# $N$ two-level systems: entropy, Schottky anomaly and negative temperature

## Problem

An isolated system consists of $N$ units, each with two energy levels a distance $\varepsilon$ apart.

- **(a)** Count the microstates of energy $E$ and find the entropy for large $N$.
- **(b)** Find the temperature and determine its sign as a function of $E$.
- **(c)** Express the level populations, the energy and the entropy through the temperature.
- **(d)** Find the heat capacity, its limits and its maximum.
- **(e)** Determine the direction of energy flow between a system at negative temperature and one at positive temperature, and find the final state.
- **(f)** Apply the results to a model of phosphorus donor electron spins in silicon at 1 T.

## Premises and conventions

1. The $N$ units occupy fixed sites and are therefore distinguishable. Each has two non-degenerate levels, of energies $0$ and $\varepsilon>0$. Both $N$ and $\varepsilon$ are held fixed in every derivative.
2. The energy $E$ is the sum of the energies of the units. The units can exchange energy, so that all microstates of a given $E$ are accessible, but the coupling that allows this contributes no term to $E$.
3. In equilibrium, all accessible microstates of an isolated system are equally probable.
4. The entropy is Boltzmann's, $S=k\ln\Omega$, where $\Omega$ is the number of microstates at the energy $E$ and $k$ is the Boltzmann constant. Temperature and heat capacity are defined by
$$\frac1T=\frac{\partial S}{\partial E},\qquad C=\frac{dE}{dT}.$$
5. Thermodynamic quantities are taken at leading order for $N\to\infty$ with $E/N$ fixed. In this limit the energy is treated as a continuous variable.
6. Two systems in thermal contact form an isolated pair. Their energies add, they exchange neither particles nor work, and each stays in internal equilibrium during the exchange.

The dimensionless energy and the inverse temperature are written
$$x=\frac{E}{N\varepsilon},\qquad \beta=\frac1{kT},\qquad u=\beta\varepsilon=\frac{\varepsilon}{kT}.$$

## (a) Microstates and entropy

**Step 1: the count.** If $n$ units are in the upper level, premises 1 and 2 give $E=n\varepsilon$. Thus $x=n/N$ is the excited fraction, and the energy is bounded on both sides, $0\le E\le N\varepsilon$.

A microstate is specified by saying which $n$ units are excited. There are $N(N-1)\cdots(N-n+1)$ ordered ways to pick them, and the $n!$ orderings of one selection describe the same microstate. Hence
$$\Omega(N,n)=\binom Nn=\frac{N!}{n!\,(N-n)!}.\tag{1}$$

**Step 2: Stirling's formula.** For every integer $m\ge1$,
$$\ln m!=m\ln m-m+\tfrac12\ln(2\pi m)+r_m,\qquad 0<r_m<\frac1{12m}.$$
Apply this to the three factorials of (1), with $0<n<N$. The linear terms cancel, since $-N+n+(N-n)=0$. In the terms of the form $m\ln m$, split $N\ln N$ into $n\ln N+(N-n)\ln N$:
$$N\ln N-n\ln n-(N-n)\ln(N-n)=-n\ln\frac nN-(N-n)\ln\frac{N-n}{N}.$$
The right side equals $Ns(x)$, where
$$s(x)=-x\ln x-(1-x)\ln(1-x).$$
The three terms of the form $\tfrac12\ln(2\pi m)$ combine into $-\tfrac12\ln[2\pi n(N-n)/N]$. Therefore
$$\ln\Omega=Ns(x)-\tfrac12\ln\left[2\pi Nx(1-x)\right]+\rho,\tag{2}$$
with $\rho=r_N-r_n-r_{N-n}$. The bounds on $r_m$, together with $1/n+1/(N-n)=1/[Nx(1-x)]$, give
$$|\rho|<\frac{1}{12Nx(1-x)}.$$

**Step 3: the large system.** At fixed $x$ with $0<x<1$, the first term of (2) grows as $N$, the second grows in magnitude as $\ln N$, and the third tends to zero. After division by $N$ the last two vanish in the limit of premise 5, which leaves
$$\boxed{S=-Nk\left[x\ln x+(1-x)\ln(1-x)\right]}\tag{3}$$

**Step 4: the shape of the entropy.** Differentiation gives
$$s'(x)=-\ln x-1+\ln(1-x)+1=\ln\frac{1-x}{x},$$
$$s''(x)=-\frac1{1-x}-\frac1x=-\frac{1}{x(1-x)}<0.\tag{4}$$
The entropy is thus strictly concave. It is also symmetric, $s(1-x)=s(x)$, because exchanging excited and unexcited units maps the microstates with $n$ excitations one to one onto those with $N-n$.

The slope vanishes at $x=\tfrac12$, where $S$ takes its maximum $Nk\ln2$. At both ends $S\to0$, in agreement with $\Omega=1$ for $n=0$ and for $n=N$.

## (b) Temperature and its sign

**Step 5: the derivative.** Since $dx/dE=1/(N\varepsilon)$, premise 4 gives $1/T=Nk\,s'(x)/(N\varepsilon)$, that is
$$\boxed{\frac1T=\frac k\varepsilon\ln\frac{1-x}{x}}\tag{5}$$
The number $N$ has cancelled, so the temperature depends on the energy per unit and is intensive.

The same result follows without Stirling's formula. From (1), $\Omega(N,n+1)/\Omega(N,n)=(N-n)/(n+1)$. The entropy gained per energy added in one step is therefore
$$\frac{S(n+1)-S(n)}{\varepsilon}=\frac k\varepsilon\ln\frac{1-x}{x+1/N},$$
which tends to (5) as $N\to\infty$.

**Step 6: the sign.** The argument of the logarithm in (5) exceeds 1 for $x<\tfrac12$ and is less than 1 for $x>\tfrac12$. Hence
$$\boxed{T>0\ \text{ for }\ 0<x<\tfrac12,\qquad T<0\ \text{ for }\ \tfrac12<x<1}$$
A negative temperature means that adding energy reduces the number of microstates. This happens here because the energy has an upper bound at which a single microstate remains. The whole range is as follows.

| Excited fraction | $\beta$ | $T$ | $S$ |
|---|---|---|---|
| $x\to0$ | $+\infty$ | $0^+$ | tends to $0$ |
| $0<x<\frac12$ | positive | positive | rises with $E$ |
| $x=\frac12$ | $0$ | $\pm\infty$ | $Nk\ln2$ |
| $\frac12<x<1$ | negative | negative | falls with $E$ |
| $x\to1$ | $-\infty$ | $0^-$ | tends to $0$ |

By (4), $\beta$ decreases continuously and strictly as the energy rises. The positive and negative branches of $T$ therefore join at $\beta=0$, through infinite temperature. The limits $T\to0^+$ and $T\to0^-$ are the two opposite ends of the energy range.

Replacing $x$ by $1-x$ inverts the argument of the logarithm in (5), so that
$$T(1-x)=-T(x),\qquad S(1-x)=S(x).\tag{6}$$
Exchanging the populations of the two levels reverses the sign of the temperature and leaves the entropy unchanged.

## (c) Populations, energy and entropy at given temperature

**Step 7: inversion.** Equation (5) reads $u=\ln[(1-x)/x]$. Exponentiating gives $e^u=1/x-1$, and so
$$x=\frac1{e^u+1},\qquad E=\frac{N\varepsilon}{e^{\varepsilon/kT}+1}=\frac{N\varepsilon}{2}\left(1-\tanh\frac u2\right).\tag{7}$$
This holds for both signs of $T$. As $T$ rises from $0^+$ to $+\infty$, the energy rises from $0$ to $N\varepsilon/2$. No positive temperature puts more than half of the units into the upper level.

**Step 8: the state of one unit.** The microstates in which a chosen unit is excited are counted by distributing the other $n-1$ excitations over the other $N-1$ units. By premise 3, the probability of finding that unit excited is
$$p_1=\binom{N-1}{n-1}\Big/\binom Nn=\frac nN=x.$$
The probability of the lower level is $p_0=1-x$, and (7) gives
$$\frac{p_1}{p_0}=e^{-\varepsilon/kT}.$$
The Boltzmann ratio thus follows from the microcanonical count. For $T<0$ it exceeds 1, so the population is inverted.

**Step 9: the entropy.** Substitute $\ln x=\ln(1-x)-u$ into $s(x)$. This gives $s=ux-\ln(1-x)$. With $1-x=1/(1+e^{-u})$,
$$S=Nk\left[\frac{u}{e^u+1}+\ln\left(1+e^{-u}\right)\right].\tag{8}$$

**Step 10: comparison with the canonical sum.** By the binomial theorem, the partition function is
$$Z=\sum_{n=0}^N\binom Nn e^{-nu}=\left(1+e^{-u}\right)^N.$$
The sum has finitely many terms, so it exists for negative as well as positive $u$. Its mean energy, $-\varepsilon\,\partial\ln Z/\partial u=N\varepsilon/(e^u+1)$, reproduces (7).

## (d) Heat capacity

**Step 11: differentiation.** From (7) and the definition of $u$,
$$\frac{dx}{du}=-\frac{e^u}{(e^u+1)^2}=-x(1-x),\qquad \frac{du}{dT}=-\frac{\varepsilon}{kT^2}=-\frac{ku^2}{\varepsilon}.$$
The chain rule gives $C=N\varepsilon\,(dx/du)(du/dT)=Nk\,u^2x(1-x)$. Written out,
$$\boxed{C=Nk\left(\frac{\varepsilon}{kT}\right)^2\frac{e^{\varepsilon/kT}}{\left(1+e^{\varepsilon/kT}\right)^2}}\tag{9}$$
Since $(1+e^u)^2/e^u=4\cosh^2(u/2)$, an equivalent form is
$$\frac{C}{Nk}=\frac{(u/2)^2}{\cosh^2(u/2)}.\tag{10}$$
This is an even function of $u$ and is positive for $u\ne0$. Hence $C(-T)=C(T)$, and on each branch the temperature increases when energy is added.

**Step 12: the limits.** For $u\to+\infty$, write (9) as $Nk\,u^2e^{-u}/(1+e^{-u})^2$. The denominator tends to 1, so
$$C\simeq Nk\left(\frac{\varepsilon}{kT}\right)^2e^{-\varepsilon/kT}\qquad(0<kT\ll\varepsilon).$$
The exponential outweighs the power, and $C\to0$ as $T\to0^+$. The factor $e^{-u}$ is the limiting form of the excited fraction (7).

For $|u|\to0$, insert $1/\cosh^2(u/2)=1-u^2/4+\dots$ into (10):
$$C=\frac{Nk}{4}\left(\frac{\varepsilon}{kT}\right)^2\left[1-\frac14\left(\frac{\varepsilon}{kT}\right)^2+\dots\right]\qquad(k|T|\gg\varepsilon).$$
Here $C$ falls as $T^{-2}$, because the energy saturates at $N\varepsilon/2$.

The heat capacity is positive and continuous for $T>0$ and vanishes at both ends of that range, so it has a maximum in between. This maximum is called the **Schottky anomaly**.

**Step 13: position of the maximum.** For $u>0$, the logarithmic derivative of (10) is
$$\frac{d\ln C}{du}=\frac2u-\tanh\frac u2.$$
It vanishes at the value $u_*$ that satisfies
$$u_*\tanh\frac{u_*}{2}=2.\tag{11}$$
The function $u\tanh(u/2)$ is a product of two positive increasing functions, and it rises strictly from $0$ to $\infty$. Equation (11) therefore has a single positive root. The logarithmic derivative is positive below that root and negative above it, so the root is a maximum.

The left side of (11) is less than 2 at $u=2$ and greater than 2 at $u=3$. Numerical solution in this interval gives $u_*=$ 2.3994. The peak temperature $T_*=\varepsilon/(ku_*)$ thus obeys

**Result:** $kT_*/\varepsilon=$ 0.417.

**Step 14: height of the maximum.** By (11), $\tanh(u_*/2)=2/u_*$, so that $1/\cosh^2(u_*/2)=1-4/u_*^2$. Insert these into (10) and (7):
$$\frac{C_{\max}}{Nk}=\frac{u_*^2}{4}-1,\qquad x_*=\frac12-\frac1{u_*}.\tag{12}$$
The values are $C_{\max}/Nk=$ 0.439 and $x_*=$ 0.0832. The position of the peak is set by $\varepsilon$ and is independent of $N$. Its height is set by $N$ and is independent of $\varepsilon$. Because $C$ is even in $T$, a second maximum of the same height lies at $T=-T_*$, where the excited fraction is $1-x_*$.

Steps 12 to 14 are illustrated by the plot of $C/Nk$ from (9) against $kT/\varepsilon$ for $T>0$, on logarithmic axes; in these variables the curve is the same for every $N$ and $\varepsilon$. It follows the exponential form $u^2e^{-u}$ at low temperature and the power law $u^2/4$ at high temperature. The Schottky peak, of height 0.439 at $kT_*/\varepsilon=$ 0.417, lies between the two regimes, where both limiting forms overestimate the heat capacity.

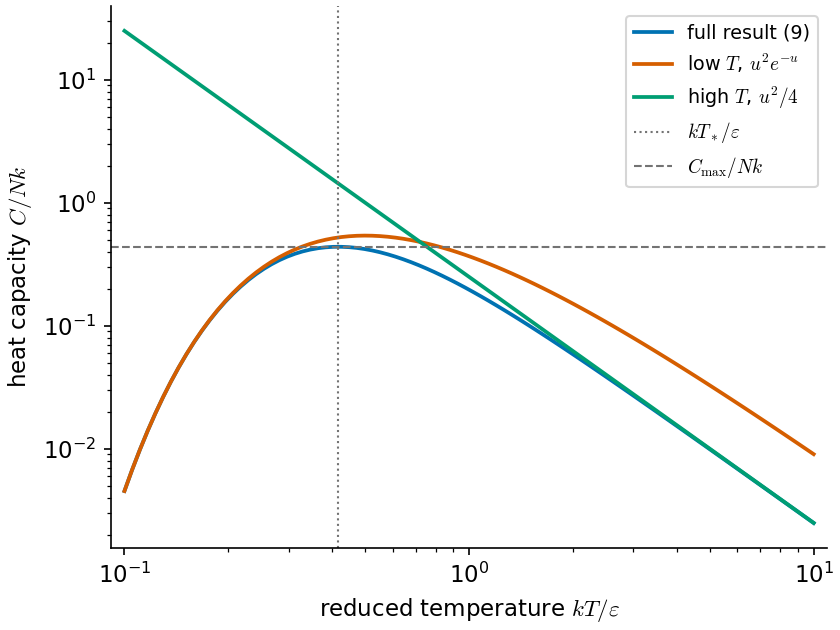

**Step 15: two integral checks.** Change the variable by $dT=-(\varepsilon/k)\,du/u^2$ and use $x(1-x)=-dx/du$. The energy absorbed on the positive branch is
$$\int_0^\infty C\,dT=N\varepsilon\int_0^\infty x(1-x)\,du=N\varepsilon\,\big[-x\big]_{u=0}^{u=\infty}=\frac{N\varepsilon}{2}.$$
The entropy gained follows on integrating by parts, where the boundary term $ux$ vanishes at both ends:
$$\int_0^\infty\frac CT\,dT=Nk\int_0^\infty u\,x(1-x)\,du=Nk\int_0^\infty\frac{du}{e^u+1}=Nk\ln2.$$
The last step uses the antiderivative $-\ln(1+e^{-u})$. Both results equal the differences of $E$ and $S$ between $x=0$ and $x=\tfrac12$ found in part (a).

## (e) Thermal contact

**Step 16: probability of an energy transfer.** Let A and B be any two systems that obey premises 3 to 6, with initial energies $E_A$ and $E_B$. They need not consist of two-level units. Let $Q$ be the energy passed **from A to B**.

Each microstate of A can be combined with each microstate of B. The pair therefore has $\Omega_A(E_A-Q)\,\Omega_B(E_B+Q)$ microstates at a given $Q$. By premise 3 the probability of $Q$ is proportional to this number:
$$P(Q)\propto e^{S_{\rm tot}(Q)/k},\qquad S_{\rm tot}(Q)=S_A(E_A-Q)+S_B(E_B+Q).\tag{13}$$
By the second law, the isolated pair moves from $Q=0$ towards larger $S_{\rm tot}$, which by (13) is the direction of larger probability.

**Step 17: direction of the flow.** Differentiate (13) and use the definition of temperature:
$$\frac{dS_{\rm tot}}{dQ}=\frac1{T_B}-\frac1{T_A}=k(\beta_B-\beta_A).\tag{14}$$
An increase of entropy requires $dQ$ to have the sign of $\beta_B-\beta_A$. Energy thus passes from the system of smaller $\beta$ to the system of larger $\beta$. There are three cases.

- If both temperatures are positive, energy passes from the higher temperature to the lower.
- If both are negative, energy leaves the system whose temperature is closer to zero, since its $\beta$ is the more negative.
- If $T_A<0<T_B$, then
$$\frac{dS_{\rm tot}}{dQ}=\frac1{T_B}+\frac1{|T_A|}>0,$$
whatever the magnitudes of the two temperatures.

**Result:** energy flows from any system at negative temperature to any system at positive temperature.

If the system that gives up energy is called the hotter one, hotness increases with $-1/T$. From coldest to hottest, the temperatures run from $0^+$ through the positive values to $+\infty$, which is the same state as $-\infty$, and then through the negative values to $0^-$.

**Step 18: finite transfers.** Suppose in addition that both entropies are concave functions of energy, as (4) shows for two-level systems. Then $S_{\rm tot}(Q)$ is concave and lies on or below its tangent at $Q=0$. With $\beta_A<\beta_B$ denoting the initial values, a transfer in the reverse direction, $Q<0$, has
$$\frac{P(Q)}{P(0)}\le e^{-(\beta_B-\beta_A)|Q|}.$$
Reverse transfers are thus suppressed exponentially in their size, and the most probable transfer is positive.

If the maximum of $S_{\rm tot}$ lies inside the allowed range of $Q$, (14) shows that the two systems share one value $\beta_f$ there. By concavity, $\beta$ of A rises as A loses energy and $\beta$ of B falls as B gains it. Hence $\beta_f$ lies between the two initial values.

**Step 19: two sets of two-level units.** Let A and B have $N_A$ and $N_B$ units with the same spacing $\varepsilon$, and initial excited fractions $x_A$ and $x_B$. By (5), equal temperatures mean equal excited fractions. Conservation of energy then fixes the common fraction:
$$x_f=\frac{N_Ax_A+N_Bx_B}{N_A+N_B}.$$
The final temperature is positive for $x_f<\tfrac12$ and negative for $x_f>\tfrac12$. For two systems of equal size that start at $T$ and $-T$, equation (6) gives $x_A+x_B=1$. They end at $x_f=\tfrac12$, which is infinite temperature.

The sharpness of this equilibrium follows from the curvature of $S_{\rm tot}$. Let $n_A$ be the number of excitations in A. At the maximum, (4) gives
$$\frac1k\frac{d^2S_{\rm tot}}{dn_A^2}=-\frac1{x_f(1-x_f)}\left(\frac1{N_A}+\frac1{N_B}\right).$$
Expanding the exponent of (13) to second order yields a Gaussian distribution of $n_A$ with variance
$$\sigma^2=x_f(1-x_f)\,\frac{N_AN_B}{N_A+N_B}.$$
Since $x_f(1-x_f)\le\tfrac14$, the standard deviation $\sigma/N_A$ of the excited fraction of A is less than $1/(2\sqrt{N_A})$. It vanishes in the large-system limit. The curvature is negative for either sign of the temperature, so an equilibrium at negative temperature is stable against exchange of energy between the two systems.

**Step 20: a partner whose temperature stays positive.** Let A be a two-level system with $x_A>\tfrac12$. Let B have no upper bound on its energy and an entropy that increases at every energy, so that $\beta_B>0$ throughout.

As long as the excited fraction of A is at least $\tfrac12$, its $\beta$ is not positive, and the slope (14) is strictly positive. The transfer therefore continues until the excited fraction is below $\tfrac12$, and
$$Q>N_A\varepsilon\left(x_A-\tfrac12\right).\tag{15}$$
A system at negative temperature cannot be in equilibrium with such a partner. It passes through $\beta=0$ and ends at a positive temperature.

## (f) Numerical illustration: phosphorus donor spins in silicon

**The model.** A silicon sample of volume $V=$ 1 cm³ lies in a field of magnitude $B=$ 1 T along the $z$ axis. It has an assumed donor density of 10¹⁶ cm⁻³, so that $N=$ 1.00 × 10¹⁶. Each donor is taken to hold one electron of spin $\tfrac12$, with an assumed $g$ factor of 2. The spin energy of the model consists of the Zeeman term
$$H=g\mu_BB_z\sum_{i=1}^Nm_i,\qquad m_i=\pm\tfrac12,$$
where $\mu_B$ is the Bohr magneton. Measured from the lower Zeeman level, the energies of each spin are $0$ and $\varepsilon=g\mu_BB$, as premise 1 requires.

The lattice is modelled by the Debye law for temperatures far below the Debye temperature $\Theta$:
$$C_L=aT^3,\qquad a=\frac{12\pi^4}{5}\frac{N_Lk}{\Theta^3},$$
where $N_L$ is the number of atoms. Integrating $C_L$ and $C_L/T$ from zero gives $E_L=aT^4/4$ and $S_L=aT^3/3$. Thus $S_L\propto E_L^{3/4}$ is increasing and concave, and the lattice is a partner of the kind treated in Step 20.

We take $\Theta=$ 645 K (compiled value, Råsander 2015) and an assumed atom density of 5 × 10²² cm⁻³. These give $a=$ 6.01 × 10⁻⁷ J/K⁴. All the results below belong to this model.

**The Schottky peak.** The level spacing is $\varepsilon=$ 0.116 meV, or $\varepsilon/k=$ 1.34 K. The full energy range of the spins is $N\varepsilon=$ 1.85 × 10⁻⁷ J. By (11) and (12), the spin heat capacity peaks at $T_*=$ 0.560 K with the height $C_{\max}=$ 6.06 × 10⁻⁸ J/K. The lattice heat capacity at that temperature is 1.06 × 10⁻⁷ J/K.

**The initial state.** Spins and lattice start in equilibrium at $T_0=$ 0.5 K. Then $u_0=$ 2.69, and (7) gives the excited fraction $x_0=$ 0.0638. By (8) the spin entropy is $S_0=$ 3.27 × 10⁻⁸ J/K. The logarithmic term of (2), which was dropped in Step 3, is here a fraction 7.6 × 10⁻¹⁵ of the leading term in magnitude.

**Reversal of the field.** With the spins isolated from the lattice, $B_z$ is changed from $+B$ to $-B$. The reversal is taken to be sudden, so that the coupling of premise 2 has no time to act and the spins evolve under the Zeeman term alone. This term commutes with each spin projection at every instant, so every $m_i$ keeps its value during the reversal. The upper and lower levels exchange roles, and the excited fraction becomes $x_1=1-x_0=$ 0.936.

By (6) the entropy is still $S_0$, and the spin temperature is now $T_1=-T_0=$ −0.500 K. The work done on the spins is $W=N\varepsilon(1-2x_0)=$ 1.62 × 10⁻⁷ J.

**Contact with the lattice.** The spins (system A) are now coupled to the lattice (system B), which is still at $T_0$, and the pair is isolated. By (14) the initial slope of the total entropy is $2/T_0=$ 4 K⁻¹. It is positive, so energy flows from the spins to the lattice.

The spins reach infinite temperature when they have given up $Q_{1/2}=N\varepsilon(x_1-\tfrac12)=$ 8.09 × 10⁻⁸ J. At that point the lattice temperature is $(T_0^4+4Q_{1/2}/a)^{1/4}=$ 0.880 K, and by Step 20 the flow continues.

The common final temperature $T_f$ follows from conservation of energy:
$$N\varepsilon\left[x_1-\frac1{e^{\varepsilon/kT_f}+1}\right]=\frac a4\left(T_f^4-T_0^4\right).\tag{16}$$
At $T_f=T_0$ the left side is positive and the right side is zero. As $T_f$ rises, the left side decreases and the right side increases without bound, so there is a single root above $T_0$. Numerical solution gives $T_f=$ 0.991 K. This is a fraction 0.0015 of $\Theta$, so the condition of the Debye law is met.

| State | Excited fraction | Spin temperature (K) | Lattice temperature (K) | Spin entropy $S/Nk$ |
|---|---|---|---|---|
| Before reversal | 0.0638 | 0.500 | 0.500 | 0.237 |
| After reversal | 0.936 | −0.500 | 0.500 | 0.237 |
| Equal populations | $\frac12$ | $\pm\infty$ | 0.880 | 0.693 |
| Final equilibrium | 0.205 | 0.991 | 0.991 | 0.507 |

**Energy and entropy balance.** With $x_f$ the final excited fraction, the lattice receives $Q=N\varepsilon(x_1-x_f)=$ 1.36 × 10⁻⁷ J. This exceeds $Q_{1/2}$, as (15) requires.

The spin entropy changes by $Nk[s(x_f)-s(x_1)]=$ 3.73 × 10⁻⁸ J/K, and the lattice entropy by $a(T_f^3-T_0^3)/3=$ 1.70 × 10⁻⁷ J/K. Their sum, 2.07 × 10⁻⁷ J/K, is positive, as the second law requires. The spins, starting at −0.500 K, have heated the lattice from 0.5 K to 0.991 K.